# Appendix: Thermal layer under a rotating crystal at small Prandtl number

## Problem

A silicon crystal turns at 10 rpm, that is, through 10 revolutions in 60 s, with its lower face in contact with the melt. The face is flat and stays at the melting temperature $T_m$. Far below it the melt has the temperature $T_m+\Delta T$, with $\Delta T$ = 10 K. The melt is represented by a model liquid with the following assumed properties, and all numerical results belong to this model.

| Property | Symbol | Assumed value |
|---|---|---|
| Kinematic viscosity | $\nu$ | 0.3 mm²/s |
| Density | $\rho$ | 2500 kg/m³ |
| Specific heat capacity | $c_p$ | 1000 J/(kg K) |
| Thermal conductivity | $k$ | 60 W/(m K) |

The thermal diffusivity is $\alpha=k/(\rho c_p)$ and the Prandtl number is $\mathrm{Pr}=\nu/\alpha$. The premises are:

1. The interface is an unbounded rigid plane that rotates at the angular velocity $\Omega$, and the liquid does not slip on it. The crystal neither grows nor melts, so no liquid crosses the plane.
2. The melt is an incompressible Newtonian liquid with constant properties and fills a half-space. Far from the interface it has no radial or azimuthal velocity.
3. The flow is steady, laminar and axisymmetric. Buoyancy and magnetic forces are absent.
4. Heat moves through the melt by conduction and advection. Viscous heating and radiation are left out.

The tasks are:

**(a)** Find the speed at which the rotation draws melt toward the crystal. The series for the flow, constructed in the solution, has two free coefficients. Take $a_1$ = 1.1822448 and $b_1$ = 1.5367765 as given, and verify that they satisfy the conditions at the interface.

**(b)** Derive the thickness of the thermal layer and the heat flux into the interface for $\mathrm{Pr}\to0$, and bound the error of this limit at finite Pr.

**(c)** Evaluate the thickness, the flux, and the heat flow through a circle of radius $R$ = 150 mm on the interface.

**(d)** Recover the heat flow from an energy balance on the melt.

**(e)** Find the flux if the temperature $T_m+\Delta T$ is imposed at the depth $L$ = 100 mm, on a plane that leaves the flow unchanged. Compare both fluxes at 5, 10 and 20 rpm.

## Solution

Cylindrical coordinates $(r,\varphi,z)$ are used, with $z=0$ at the interface and $z$ increasing downward into the melt. Flow toward the crystal therefore has $u_z<0$. The azimuthal velocity $u_\varphi$ is positive in the sense of the crystal's rotation. The heat flux $q$ is counted positive from the melt into the crystal, so that $q=k\,\partial T/\partial z$ at $z=0$.

### (a) The inflow

The viscosity and the rotation rate define the length $\ell=\sqrt{\nu/\Omega}$ and the speed $\Omega\ell=\sqrt{\nu\Omega}$. With $\zeta=z/\ell$, the velocity is sought in the von Kármán form

$$
u_r=r\Omega F(\zeta),\qquad u_\varphi=r\Omega G(\zeta),\qquad u_z=\sqrt{\nu\Omega}\,H(\zeta),
$$

with a pressure that is independent of $r$. The radial part of the viscous term vanishes for velocity components proportional to $r$. The radial and azimuthal Navier–Stokes equations are then

$$
u_r\,\partial_r u_r+u_z\,\partial_z u_r-\frac{u_\varphi^2}{r}=\nu\,\partial_z^2u_r,\qquad
u_r\,\partial_r u_\varphi+u_z\,\partial_z u_\varphi+\frac{u_ru_\varphi}{r}=\nu\,\partial_z^2u_\varphi .
$$

Every term carries the factor $r\Omega^2$. Dividing it out and adding the continuity equation $r^{-1}\partial_r(ru_r)+\partial_zu_z=0$ gives

$$
F''=F^2-G^2+HF',\qquad G''=2FG+HG',\qquad H'=-2F, \tag{1}
$$

where a prime denotes $d/d\zeta$. The axial momentum equation fixes the pressure as a function of $z$ and is not needed further. Premises 1 and 2 require $F(0)=H(0)=0$, $G(0)=1$ and $F(\infty)=G(\infty)=0$.

Write $H(\infty)=-C$, where $C>0$ is the Cochran inflow coefficient. At large $\zeta$ the first two equations of (1) reduce to $F''=-CF'$ and $G''=-CG'$, whose decaying solutions are proportional to $s=e^{-C\zeta}$. We therefore expand in powers of $s$:

$$
F=C^2\sum_{n\ge1}n\,a_ns^n,\qquad G=C^2\sum_{n\ge1}b_ns^n,\qquad H=C\Big(-1+2\sum_{n\ge1}a_ns^n\Big). \tag{2}
$$

Since $d/d\zeta=-Cs\,d/ds$, these series satisfy continuity and the conditions at infinity term by term. Equating the coefficients of $s^n$ in the two momentum equations gives, for $n\ge2$,

$$
n^2(n-1)\,a_n=\sum_{j+m=n}\big[(jm-2m^2)\,a_ja_m-b_jb_m\big],
$$

$$
n(n-1)\,b_n=2\sum_{j+m=n}(j-m)\,a_jb_m ,
$$

with $j,m\ge1$. The first step yields $a_2=-(a_1^2+b_1^2)/4$ and $b_2=0$, and each later coefficient follows from those before it. The interface lies at $s=1$, where the three conditions become

$$
\sum_n n\,a_n=0,\qquad 2\sum_n a_n=1,\qquad C^2\sum_n b_n=1 .
$$

All sums are evaluated with 20 terms. With the given $a_1$ and $b_1$, the first sum is −1.3 × 10⁻⁴ and the left side of the second condition is 0.99999, so the first two conditions hold to within these residuals. The third has $\sum b_n$ = 1.278 and gives $C$ = 0.884.

Far from the interface the melt thus rises toward the crystal at the speed

$$
U=C\sqrt{\nu\Omega}, \tag{3}
$$

which is the same at every radius. The radial and azimuthal motions decay with depth as $e^{-z/\delta_v}$, where the viscous thickness is $\delta_v=\ell/C=\nu/U$.

### (b) The thermal layer

By premise 4 the temperature obeys $\mathbf u\cdot\nabla T=\alpha\nabla^2T$. Both boundary temperatures are uniform, and $u_z$ does not depend on $r$. The equation and its boundary conditions are therefore satisfied by a field $T=T_m+\Delta T\,\theta(\zeta)$, for which radial advection and radial conduction vanish. What remains is

$$
\theta''=\mathrm{Pr}\,H\,\theta',\qquad \theta(0)=0,\qquad \theta(\infty)=1. \tag{4}
$$

One integration gives

$$
\theta'(\zeta)=\theta'(0)\,\exp\Big(\mathrm{Pr}\int_0^\zeta H\,d\zeta'\Big).
$$

We define the thermal thickness $\delta_T$ as the depth at which the tangent to the temperature profile at the interface reaches $T_m+\Delta T$. Then $\delta_T=\ell/\theta'(0)$, and the flux is

$$
q=\frac{k\,\Delta T}{\delta_T}. \tag{5}
$$

Neither quantity contains $r$, whatever the value of Pr.

To separate the uniform inflow from its deficit near the interface, introduce

$$
D(\zeta)=\int_\zeta^\infty (C+H)\,d\zeta'=2\sum_n\frac{a_n}{n}\,s^n .
$$

Its value at the interface is $D_0=2\sum a_n/n$ = 1.611. The computed $a_n$ alternate in sign and fall in magnitude, starting from a positive $a_1$. By (2), $C+H$ is then positive, and $D$ decreases from $D_0$ to zero as $\zeta$ increases.

The integral in the exponent is $\int_0^\zeta H\,d\zeta'=-C\zeta+D_0-D(\zeta)$. The condition $\theta(\infty)=1$ now fixes $\theta'(0)$ and gives

$$
\delta_T=\ell\int_0^\infty e^{-C\,\mathrm{Pr}\,\zeta}\;e^{\mathrm{Pr}\,[D_0-D(\zeta)]}\,d\zeta . \tag{6}
$$

The second exponential lies between 1 and $e^{\mathrm{Pr}D_0}$. The first, integrated alone and multiplied by $\ell$, gives the length $\delta_0=\ell/(C\,\mathrm{Pr})$. Hence

$$
\delta_0\le\delta_T\le\delta_0\,e^{\mathrm{Pr}D_0}. \tag{7}
$$

The constant $D_0$ is a property of the flow and does not depend on Pr, so $\delta_T/\delta_0\to1$ as $\mathrm{Pr}\to0$. The limiting thickness and flux are

$$
\boxed{\;\delta_0=\frac{\alpha}{C\sqrt{\nu\Omega}}=\frac{\alpha}{U},\qquad q_0=\frac{k\,\Delta T}{\delta_0}=C\rho c_p\,\Delta T\sqrt{\nu\Omega}\;} \tag{8}
$$

The conductivity cancels from $q_0$, because a larger $k$ thickens the layer in the same proportion. The ratio of the thermal to the viscous thickness is $\delta_0/\delta_v=1/\mathrm{Pr}$.

The temperature profile follows from the same bounds. The quantity $1-\theta$ is the integral in (6) taken from $\zeta$ to infinity, divided by the whole integral. It differs from $e^{-z/\delta_0}$ by a factor between $e^{-\mathrm{Pr}D_0}$ and $e^{\mathrm{Pr}D_0}$. In the limit, therefore,

$$
T=T_m+\Delta T\,\big(1-e^{-z/\delta_0}\big).
$$

This profile solves $\alpha\,d^2T/dz^2+U\,dT/dz=0$, the balance between conduction and a uniform inflow at the speed $U$.

For a sharper lower bound, rewrite (6) as

$$
\frac{\delta_T}{\delta_0}=e^{\mathrm{Pr}D_0}\Big[1-C\,\mathrm{Pr}\int_0^\infty e^{-C\,\mathrm{Pr}\,\zeta}\big(1-e^{-\mathrm{Pr}D}\big)\,d\zeta\Big].
$$

Because $0\le1-e^{-x}\le x$ for $x\ge0$, the integrand lies between zero and $\mathrm{Pr}\,D$. With $M=C\int_0^\infty D\,d\zeta=2\sum a_n/n^2$ = 1.961, it follows that

$$
e^{\mathrm{Pr}D_0}\big(1-M\,\mathrm{Pr}^2\big)\le\frac{\delta_T}{\delta_0}\le e^{\mathrm{Pr}D_0}. \tag{9}
$$

The two bounds agree to first order in Pr, so

$$
\delta_T=\delta_0\big[1+D_0\,\mathrm{Pr}+O(\mathrm{Pr}^2)\big].
$$

Since $\delta_0\,\mathrm{Pr}=\delta_v$, the first correction adds the length $D_0\delta_v$ to the layer. It arises from the slowing of the inflow within the viscous layer.

### (c) Numerical values

The data give the following scales:

- Angular velocity: $\Omega$ = 2π × 10/(60 s) = 1.047 s⁻¹.
- Thermal diffusivity: $\alpha$ = 60 W/(m K) ÷ [2500 kg/m³ × 1000 J/(kg K)] = 24 mm²/s.
- Prandtl number: Pr = (0.3 mm²/s)/(24 mm²/s) = 0.0125.
- Length scale: $\ell=\sqrt{\nu/\Omega}$ = 0.535 mm.
- Speed scale: $\sqrt{\nu\Omega}$ = 0.5605 mm/s.

By (3), the inflow speed is

$U$ = 0.8845 × 0.5605 mm/s = 0.4957 mm/s,

and the viscous thickness is $\delta_v$ = 0.605 mm. Equation (8) gives the thermal thickness

$\delta_0$ = (24 mm²/s)/(0.4957 mm/s) = **48.4 mm**,

which is 80 times the viscous thickness. The temperature gradient in the melt at the interface is $\Delta T/\delta_0$ = 207 K/m, and the flux is

$q_0$ = 60 W/(m K) × 10 K ÷ 0.0484 m = **1.24 × 10⁴ W/m²**.

The flux is uniform, so the heat flow through the circle is the flux times the area:

$Q_0=\pi R^2q_0$ = 0.0707 m² × 1.24 × 10⁴ W/m² = **876 W**.

At the model's finite Prandtl number, (9) confines $\delta_T$ between 49.38 mm and 49.40 mm. Numerical integration of (6) with the series (2) gives $\delta_T$ = 49.38 mm. The first-order correction is $D_0\delta_v$ = 0.97 mm, which raises the limiting value from 48.41 mm to 49.39 mm.

With the integrated thickness, (5) gives $q$ = 1.22 × 10⁴ W/m². The limiting formula (8) thus overestimates the flux of the model by 2.0 %.

### (d) Energy balance

Melt leaves a cylinder of radius $R$ through its side wall. Continuity gives $2\int_0^\infty F\,d\zeta=C$, so the volume flow through that wall is

$$
\dot V=2\pi R\int_0^\infty u_r\,dz=2\pi R^2\Omega\ell\int_0^\infty F\,d\zeta=\pi R^2U ,
$$

equal to the volume that enters from below.

Now integrate (4) over all $\zeta$. On the right, integrate by parts with $\theta-1$ as the antiderivative of $\theta'$. The boundary terms vanish because $H(0)=0$ and $\theta(\infty)=1$. With $H'=-2F$, the result is

$$
\theta'(0)=2\,\mathrm{Pr}\int_0^\infty F\,(1-\theta)\,d\zeta .
$$

Multiplying by $\pi R^2k\,\Delta T/\ell$ restores the dimensions:

$$
\pi R^2q=2\pi R\,\rho c_p\int_0^\infty u_r\,(T_m+\Delta T-T)\,dz .
$$

The heat delivered to the crystal equals the enthalpy that the melt loses between entering from below and leaving through the side wall.

As $\mathrm{Pr}\to0$, $\theta$ tends to zero at every fixed $\zeta$, while $F$ is unchanged and decays exponentially. The outflow therefore leaves at the temperature $T_m$, having given up the whole of its superheat, and $Q_0=\rho\dot Vc_p\,\Delta T$. Here $\dot V$ = 35.0 cm³/s, the mass flow is $\rho\dot V$ = 0.0876 kg/s, and

$Q_0$ = 0.0876 kg/s × 1000 J/(kg K) × 10 K = 876 W,

in agreement with part (c).

### (e) Finite depth and rotation rate

If $\theta=1$ is imposed at $z=L$ and the flow is unchanged, the upper limit of the integral in (6) becomes $L/\ell$. The second exponential keeps its bounds. The thickness then lies between $\delta_0(1-e^{-L/\delta_0})$ and $e^{\mathrm{Pr}D_0}$ times that value, and for $\mathrm{Pr}\to0$ at fixed $L/\delta_0$ the flux is

$$
q_L=\frac{q_0}{1-e^{-L/\delta_0}},\qquad \frac{L}{\delta_0}=\frac{UL}{\alpha}. \tag{10}
$$

This flux is also independent of radius. It tends to $q_0$ when the Péclet number $UL/\alpha$ is large and to the conduction value $k\,\Delta T/L$ when that number is small. At 10 rpm the Péclet number is 2.07, so $q_L/q_0$ = 1.15. Conduction alone would carry 6000 W/m² across the same depth.

Equations (3), (8) and (10) give the following values.

| Rotation rate (rpm) | $U$ (mm/s) | $\delta_0$ (mm) | $q_0$ (W/m²) | $q_L$ (W/m²) |
|---|---|---|---|---|
| 5 | 0.351 | 68.5 | 8760 | 1.14 × 10⁴ |
| 10 | 0.496 | 48.4 | 1.24 × 10⁴ | 1.42 × 10⁴ |
| 20 | 0.701 | 34.2 | 1.75 × 10⁴ | 1.85 × 10⁴ |

In the unbounded melt, $\delta_0\propto\Omega^{-1/2}$ and $q_0\propto\Omega^{1/2}$, so doubling the rotation rate raises the flux by the factor $\sqrt2$. With the temperature imposed at the depth $L$, the step from 10 to 20 rpm raises the flux by the smaller factor 1.31, because the denominator of (10) also increases with $\Omega$.

The flux $q_L$ for the depth $L$ = 100 mm is compared with the flux $q_0$ of the unbounded melt in a plot against the rotation rate, both for $\mathrm{Pr}\to0$ and $\Delta T$ = 10 K. At fast rotation the two curves merge, while at slow rotation $q_0$ keeps falling as $\Omega^{1/2}$ and $q_L$ levels off toward the conduction value $k\,\Delta T/L$. The two limits cross where $UL/\alpha=1$, at 2.3 rpm, and there $q_L$ exceeds each of them by the factor 1.58.

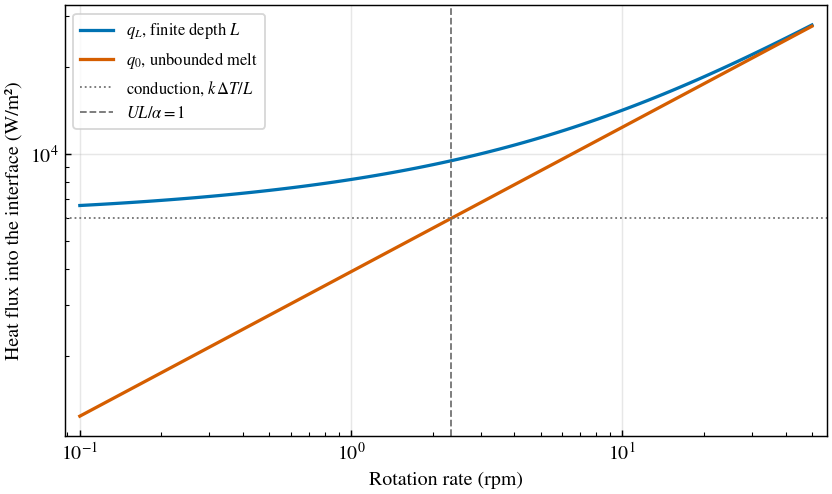

